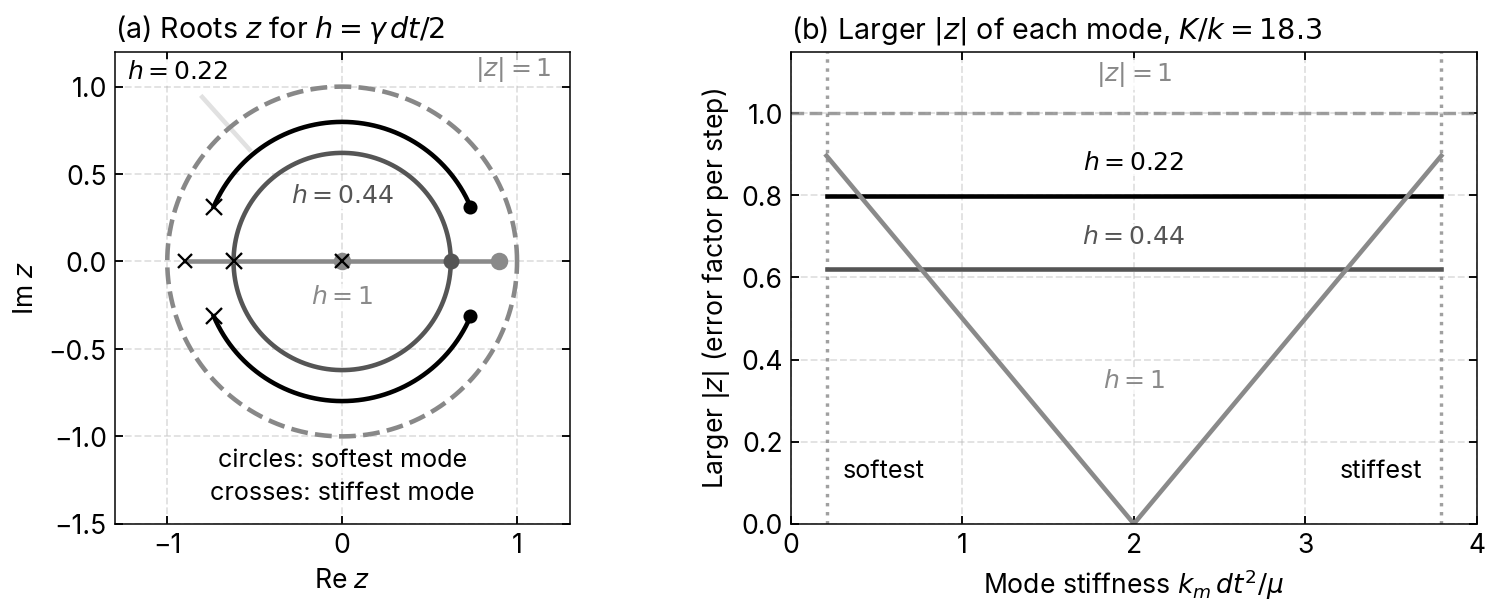

**Panel (a), dashed circle: the border of convergence.** Four electrons in a hard-walled box, a mean-field model and not a real material, are relaxed to their ground state by giving the orbitals a fictitious mass $\mu$, a friction $\gamma$ and a time step $dt$. Close to the minimum, the orbital error splits into independent modes, each with its own stiffness $k_m$ between $k$ and $K$. After $n$ steps a mode is a combination of terms $z^n$, with two roots $z$ per mode. A root inside the dashed circle shrinks the error, and the closer it lies to the centre, the faster.

**Panel (a), top of the upper black arc: friction sets the radius.** With $s=k_m\,dt^2/\mu$ and $h=\gamma\,dt/2$, the time-stepping rule gives

$$(1+h)z^2-(2-s)z+(1-h)=0.$$

The product of the roots is $(1-h)/(1+h)$, which contains no stiffness. For a complex pair this product is $|z|^2$, so all such modes must lie on one circle. Check it at the top of the arc: the height is about 0.8, whose square is 0.64, and $0.78/1.22\approx0.64$.

**Panel (a), ends of the black arcs: stiffness sets the angle.** The filled circle in the upper half sits near $(0.73,\,0.31)$, about $23^\circ$ above the real axis. The softest mode therefore needs some 16 steps for one oscillation. The cross on the same arc is its mirror image, at about $157^\circ$: the stiffest mode almost reverses its sign at every step. As a picture of continuous motion that is very coarse, yet its amplitude decays by the same factor per step as that of the well-resolved soft mode.

**Panel (a), dark grey circle on the real axis: the arcs close.** More friction pulls the arcs inward and stretches them in angle. At $h=0.44$ their ends meet, on the right for the softest mode and on the left for the stiffest. Both meet at the same friction because the time step, the same for all three values of $h$, places the two edges of the spectrum symmetrically about $s=2$.

The meeting point carries information. A double root at $+r$ for the softest mode and at $-r$ for the stiffest requires

$$\frac{K}{k}=\left(\frac{1+r}{1-r}\right)^2.$$

Read the radius $r$ off the axis and insert it. You should land close to the ratio printed above panel (b). A single radius has told you how widely the stiffnesses are spread, and the square in the formula is where a square root will come from.

**Panel (a), the marker at the origin: memory is lost.** Beyond the meeting point, the softest mode's two roots are real. Friction enters the quadratic above as $h(z^2-1)$, which is negative for real $z$ between $-1$ and $1$. More friction therefore lowers the parabola there, and its two zeros move apart, one towards the centre and the other outwards. The outer one governs the late decay, which is why extra friction now slows this mode down. At $h=1$ the product of the roots is zero and one root sits at the origin for every mode. The new error then depends only on the present one, $x_{n+1}=(1-s/2)\,x_n$. This is steepest descent, here with its best fixed step. The grey line holds the other root.

**Panel (b), the two horizontal lines: angle discarded.** This panel keeps only the distance from the centre, so each circular path in (a) becomes a level line. One friction serves the whole spectrum, from one dotted line to the other, without being critical for every mode. Halving the friction from 0.44 to 0.22 lifts the line equally for all modes.

**Panel (b), the tip of the V: a mode cured in one step.** At $s=2$, steepest descent removes the error completely, within this linear description. Follow the V outwards to where it crosses the $h=0.44$ line, near 0.8 and 3.2. Between these crossings descent has the smaller factor, and they enclose $2.4/3.6$, or two thirds, of the stiffness range. (How many modes fall there is a separate matter, since modes need not be evenly spaced in stiffness.) Damped dynamics gives up this advantage in the middle in exchange for better edges.

**Panel (b), left dotted line: the gap that sets the cost.** A general error contains the edge modes, and the slowest of them decides when the calculation is finished. So compare two gaps here, each measured down from the dashed line at 1: one to the end of the V, the other to the $h=0.44$ line. With $\kappa=K/k$ they are

$$\frac{2}{\kappa+1}\quad\text{and}\quad\frac{2}{\sqrt{\kappa}+1}.$$

For large $\kappa$ the number of steps grows as the inverse of the gap: as $\kappa$ for descent, and as $\sqrt{\kappa}$ for damped dynamics started at rest with friction and time step tuned to $\kappa$. In the box model, reducing the error by $10^{4}$ took 85 steps of descent and 25 of damped dynamics. Enlarging the basis until $\kappa=1150$ raised the counts to 5296 and 200. The gap at the end of the V had closed far faster than the other.